# Seed crystals and the final grain density of a crystallising film

## Problem

An amorphous ZrO₂ film of thickness $h=$ 5 nm is held at 450 °C until it is fully crystalline. It is treated as a model system with these premises.

1. The film is laterally unbounded, and all densities are averages per film area.
2. Nuclei form at random and independently in untransformed film, at a constant rate $J$ per area and time. A nucleus has zero initial radius.
3. Each grain spans the film thickness from the start and grows laterally as a disc at constant speed $v$. Growth stops where two grains meet, and the boundary between them stays.
4. At $t=0$ the film contains no crystals.

Under these premises the completed film has the grain density

$$N_0=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{\pi}\right)^{1/3}\left(\frac{J}{v}\right)^{2/3}.$$

The assumption under examination is premise 4. It is replaced by the following: at $t=0$ the film holds seed crystals of areal density $S$, placed at random and independently, with zero initial radius. They grow at the same speed $v$.

The model parameters are assumed: a volume nucleation rate $I=$ 6 × 10¹⁵ cm⁻³ s⁻¹, which gives $J=Ih$, a growth speed $v=$ 1 nm/s, and a seed density $S=$ 10¹⁰ cm⁻².

- **(a)** Derive $N_0$ and show where premise 4 enters. (5 marks)
- **(b)** Find the final density $N$ with seeds as an integral. (4 marks)
- **(c)** Find the first non-vanishing correction to $N_0$ for small $S$. (5 marks)
- **(d)** Explain the missing linear term by a shift of the time origin. (4 marks)
- **(e)** Give the sign of the full correction and bounds on it. (3 marks)
- **(f)** Evaluate the correction for the model film. (5 marks)
- **(g)** Find the effect of the seeds on the mean crystallisation time. (4 marks)

## Solution

### (a) The seed-free film

**Which nuclei reach a point.** Consider a fixed point $P$ of the film. A nucleus formed at time $s$ at distance $\rho$ from $P$ can reach $P$ by time $t$ if $\rho\le v(t-s)$. Let the grain with the earliest such arrival time be chosen. No other grain blocks its straight path to $P$: a grain that reached a point of this path earlier would also reach $P$ earlier, since all speeds are equal. Hence $P$ is untransformed at $t$ exactly when no nucleus has formed within the distance $v(t-s)$ at any earlier time $s$.

**Removing the restriction to untransformed film.** Nucleation events may be imagined in transformed film as well, at the same rate $J$. Suppose such an event occurs at time $s$ at a point $Q$, which a real grain formed at time $s'$ at the point $R$ has already covered. Then $|QR|\le v(s-s')$. By the triangle inequality, the disc of radius $v(t-s)$ about $Q$ lies inside the disc of radius $v(t-s')$ about $R$. The imagined event therefore adds no transformed area, and the events can be counted as a Poisson process over the whole film.

**Untransformed fraction.** The mean number of events that could have reached $P$ is

$$\int_0^t J\,\pi v^2(t-s)^2\,ds=\frac{\pi}{3}Jv^2t^3\equiv kt^3,\qquad k=\frac{\pi Jv^2}{3}.$$

The Poisson probability of no event gives the untransformed fraction $X_0(t)=e^{-kt^3}$.

**Grain count.** Real nuclei appear at the rate $JX_0(t)$ per film area. Each gives one grain, so

$$N_0=J\int_0^\infty e^{-kt^3}dt=J\,\Gamma\!\left(\tfrac43\right)k^{-1/3}.$$

Inserting $k$ gives the stated formula, with the numerical prefactor 0.879. The grains fill the film, so their mean area is $1/N_0$.

**Where premise 4 enters.** It enters twice. The mean number of events contains no contribution from crystals already present at $t=0$, and the grain count starts from zero. Both places change when seeds are admitted.

### (b) The film with seeds

A seed reaches $P$ by time $t$ if it lies within the distance $vt$. The mean number of such seeds is $\pi Sv^2t^2$. Seeds and later nuclei are independent, so the probabilities of finding none multiply:

$$X(t)=\exp\!\left(-kt^3-\pi Sv^2t^2\right).$$

Every seed becomes one grain, because it starts at a distinct point before any area is covered. The final density is the sum of the seeds and the later nuclei:

$$N=S+J\int_0^\infty \exp\!\left(-kt^3-\pi Sv^2t^2\right)dt.$$

The two changes have opposite signs. The first term adds grains. The extra term in the exponent removes untransformed area and thereby suppresses later nucleation.

For the expansion, let $x=k^{1/3}t$ and $r=S/N_0$. Since $\pi v^2=3k/J$, the seed term in the exponent becomes

$$\pi Sv^2t^2=\frac{3k^{1/3}S}{J}\,x^2=3\,\Gamma\!\left(\tfrac43\right)r\,x^2=bx^2,\qquad b=\Gamma\!\left(\tfrac13\right)r.$$

The last step uses $3\,\Gamma(4/3)=\Gamma(1/3)$. The relative correction $g=N/N_0-1$ is then

$$g(r)=r-1+\frac{1}{\Gamma(4/3)}\int_0^\infty e^{-x^3-bx^2}dx.$$

It depends on the single ratio $r$, the seed density measured against the seed-free grain density.

### (c) The first correction

The expansion of $e^{-bx^2}$ requires the moments

$$\int_0^\infty x^m e^{-x^3}dx=\frac13\,\Gamma\!\left(\frac{m+1}{3}\right).$$

**Order zero.** For $m=0$ the moment is $\Gamma(1/3)/3=\Gamma(4/3)$. After division by $\Gamma(4/3)$ it gives 1, which cancels the $-1$ in $g$.

**First order.** For $m=2$ the moment is $1/3$. The contribution of the integral is

$$-\frac{b}{3\,\Gamma(4/3)}=-\frac{\Gamma(1/3)\,r}{\Gamma(1/3)}=-r.$$

This cancels the added seeds $+r$. To first order, each seed suppresses one later nucleus.

**Second order.** For $m=4$ the moment is $\Gamma(5/3)/3$. The contribution is

$$\frac{b^2}{2}\,\frac{\Gamma(5/3)}{3\,\Gamma(4/3)}=\frac{r^2}{2}\,\Gamma\!\left(\tfrac13\right)\Gamma\!\left(\tfrac53\right)=\frac{r^2}{3}\,\Gamma\!\left(\tfrac13\right)\Gamma\!\left(\tfrac23\right).$$

The reflection formula of the gamma function gives $\Gamma(1/3)\,\Gamma(2/3)=2\pi/\sqrt3$. Therefore

$$\boxed{\,N=N_0\left[1+\frac{2\pi}{3\sqrt3}\left(\frac{S}{N_0}\right)^2+O\!\left(\frac{S^3}{N_0^3}\right)\right]\,}$$

with the coefficient $2\pi/(3\sqrt3)=$ 1.21. The first correction is quadratic in the seed density and positive.

**Third order.** For $m=6$ the moment is $\Gamma(7/3)/3=\tfrac49\Gamma(4/3)$. The contribution is

$$-\frac{b^3}{6}\cdot\frac49=-\frac{2}{27}\,\Gamma\!\left(\tfrac13\right)^3r^3,$$

with the coefficient $-$1.42. This term is used for the bounds in (e).

### (d) Why the linear term vanishes

A seed-free film that nucleates at the rate $J$ for a short time $\theta=S/J$ collects $J\theta=S$ nuclei to first order in $\theta$. Seeds should therefore act like a head start of duration $\theta$. A head start alone changes the origin of time and leaves the final grain count unchanged.

The algebra confirms this. Since $\pi Sv^2=3k\theta$, the exponent can be written with $u=t+\theta$ as

$$kt^3+3k\theta t^2=ku^3-3k\theta^2u+2k\theta^3.$$

The quadratic term in $t$ has been absorbed by the shift, and the remaining terms are of order $\theta^2$ and $\theta^3$. The density becomes

$$N=J\theta+J\int_\theta^\infty e^{-ku^3+3k\theta^2u-2k\theta^3}du.$$

The missing interval from $0$ to $\theta$ would contribute $J\int_0^\theta e^{-ku^3}du=J\theta+O(\theta^4)$ to the seed-free integral. The term $J\theta$ in front replaces it. To second order in $\theta$ there remains

$$N-N_0=3Jk\theta^2\int_0^\infty u\,e^{-ku^3}du=J\,\Gamma\!\left(\tfrac23\right)k^{1/3}\theta^2.$$

Using $\theta=S/J$ and $k^{1/3}=J\,\Gamma(4/3)/N_0$, this is

$$\frac{N-N_0}{N_0}=\Gamma\!\left(\tfrac43\right)\Gamma\!\left(\tfrac23\right)\left(\frac{S}{N_0}\right)^2=\frac{2\pi}{3\sqrt3}\left(\frac{S}{N_0}\right)^2,$$

in agreement with (c).

The quadratic term also has a direct meaning. Nuclei collected during a real head start have different ages and have already covered some area at its end. The seeds all start together with zero radius at that moment. The positive term $3k\theta^2u$ in the exponent expresses the resulting smaller coverage, which leaves more room for later nuclei.

### (e) Sign and bounds

**Sign.** Differentiating the integral for $g$ twice with respect to $r$ gives

$$g''(r)=\frac{\Gamma(1/3)^2}{\Gamma(4/3)}\int_0^\infty x^4e^{-x^3-bx^2}dx>0.$$

Part (c) gives $g(0)=0$ and $g'(0)=0$. Hence $g(r)>0$ for every $r>0$: under the stated premises, seeds raise the final grain density and lower the mean grain area.

**Bounds.** For $y\ge0$,

$$1-y+\frac{y^2}{2}-\frac{y^3}{6}\le e^{-y}\le1-y+\frac{y^2}{2}.$$

With $y=bx^2$, multiplication by $e^{-x^3}$ and integration give

$$\frac{2\pi}{3\sqrt3}r^2-\frac{2}{27}\Gamma\!\left(\tfrac13\right)^3r^3\le g(r)\le\frac{2\pi}{3\sqrt3}r^2.$$

The first correction is therefore an upper bound on the full correction.

### (f) Size in the model film

**Seed-free density.** The areal nucleation rate is $J=Ih=$ 3.00 × 10⁹ cm⁻² s⁻¹. The formula of (a) gives $N_0=$ 8.49 × 10¹⁰ cm⁻² and a mean grain area of 1180 nm². A circle of this area has a diameter of 38.7 nm, which exceeds the film thickness.

**Correction.** The seed ratio is $r=S/N_0=$ 0.118. The first correction is

$$\frac{2\pi}{3\sqrt3}\,r^2,$$

which equals 1.68%. The full integral gives $g=$ 1.47%, and the lower bound from (e) is 1.44%.

The density with seeds is $N=$ 8.62 × 10¹⁰ cm⁻², and the mean grain area is 1160 nm². Simply adding the seeds to $N_0$ would have predicted an increase of 11.8%. The difference is the suppressed nucleation: per seed, 0.875 later nuclei are lost.

**Dependence on the seed density.** The same formulas, with the other assumed parameters fixed, give the following values.

| Assumed $S$ (cm⁻²) | $S/N_0$ | First correction (%) | Full correction (%) |
|---|---|---|---|
| 10¹⁰ | 0.118 | 1.68 | 1.47 |
| 2.00 × 10¹⁰ | 0.236 | 6.71 | 5.24 |
| 4.00 × 10¹⁰ | 0.471 | 26.8 | 17.2 |

Each doubling of $S$ multiplies the first correction by 4. The full correction grows by a smaller factor in both steps of the table.

The comparison of the first correction with the full correction is plotted against $S$, together with the lower bound from (e) and the simple addition of the seeds, at fixed $h=$ 5 nm, $I=$ 6 × 10¹⁵ cm⁻³ s⁻¹ and $v=$ 1 nm/s. The full correction starts with zero slope, whereas simple addition rises linearly from the start. With increasing $S$ the two bounds separate, and the full correction stays between them.

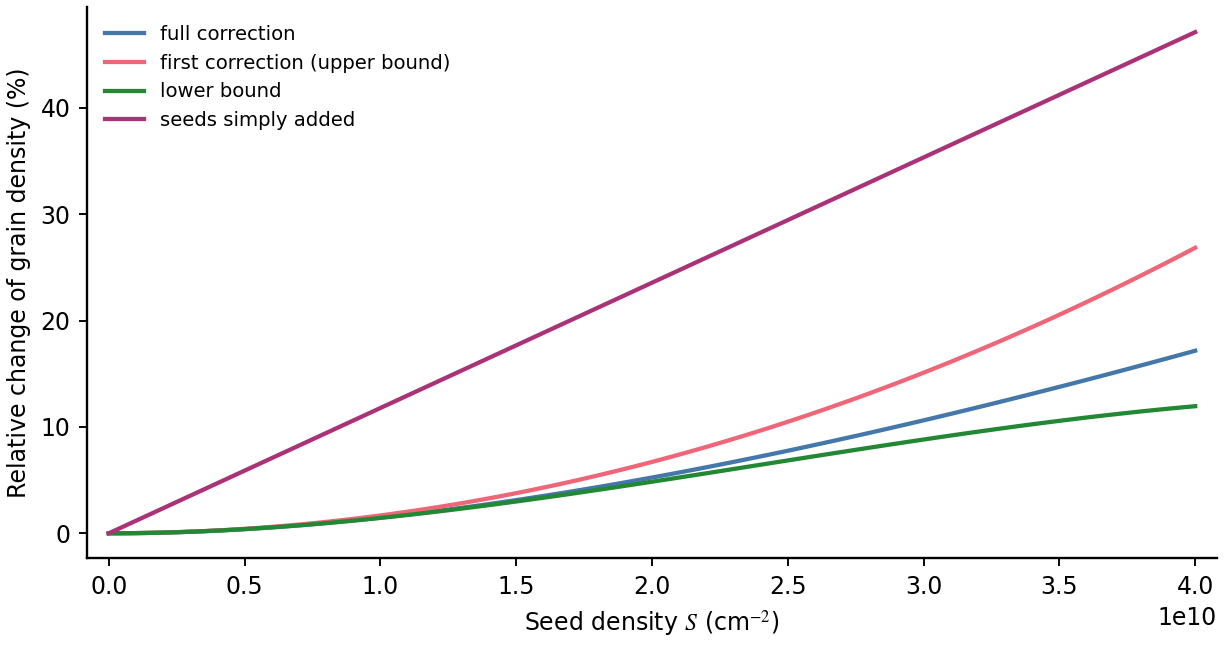

**A tolerance on seeds.** Let the permitted relative error of $N_0$ be $p=$ 5%. Because the first correction is an upper bound, the condition

$$S\le N_0\sqrt{\frac{3\sqrt3\,p}{2\pi}}$$

is sufficient. For the model film this is $S\le$ 1.73 × 10¹⁰ cm⁻².

**Dependence on thickness.** At fixed $I$, $v$ and $S$, the relation $J=Ih$ gives $N_0\propto h^{2/3}$. The first correction then varies as $h^{-4/3}$. Halving the thickness multiplies it by $2^{4/3}=$ 2.52.

### (g) Mean crystallisation time

The probability that a point transforms between $t$ and $t+dt$ is $-X'(t)\,dt$. Integration by parts gives its mean transformation time:

$$\bar t=-\int_0^\infty tX'(t)\,dt=\int_0^\infty X(t)\,dt=\frac{N-S}{J}.$$

The boundary term vanishes because $tX(t)\to0$ as $t\to\infty$. The last equality follows from the density in (b). Without seeds, $\bar t_0=N_0/J$. Hence

$$\frac{\bar t-\bar t_0}{\bar t_0}=-r+g(r)=-r+\frac{2\pi}{3\sqrt3}r^2+O(r^3).$$

The mean time contains the linear term that cancels in the grain density. Its leading change is the head start $-\theta=-S/J$ found in (d).

For the model film, $\bar t_0=$ 28.3 s and $\theta=$ 3.33 s. With seeds the mean time is 25.4 s, a reduction of 10.3%. The same seeds change the grain density by 1.47%. For small $S/N_0$ the mean crystallisation time is thus the more sensitive indicator of seeds, because its relative change is linear in $S/N_0$ while that of the final grain density is quadratic.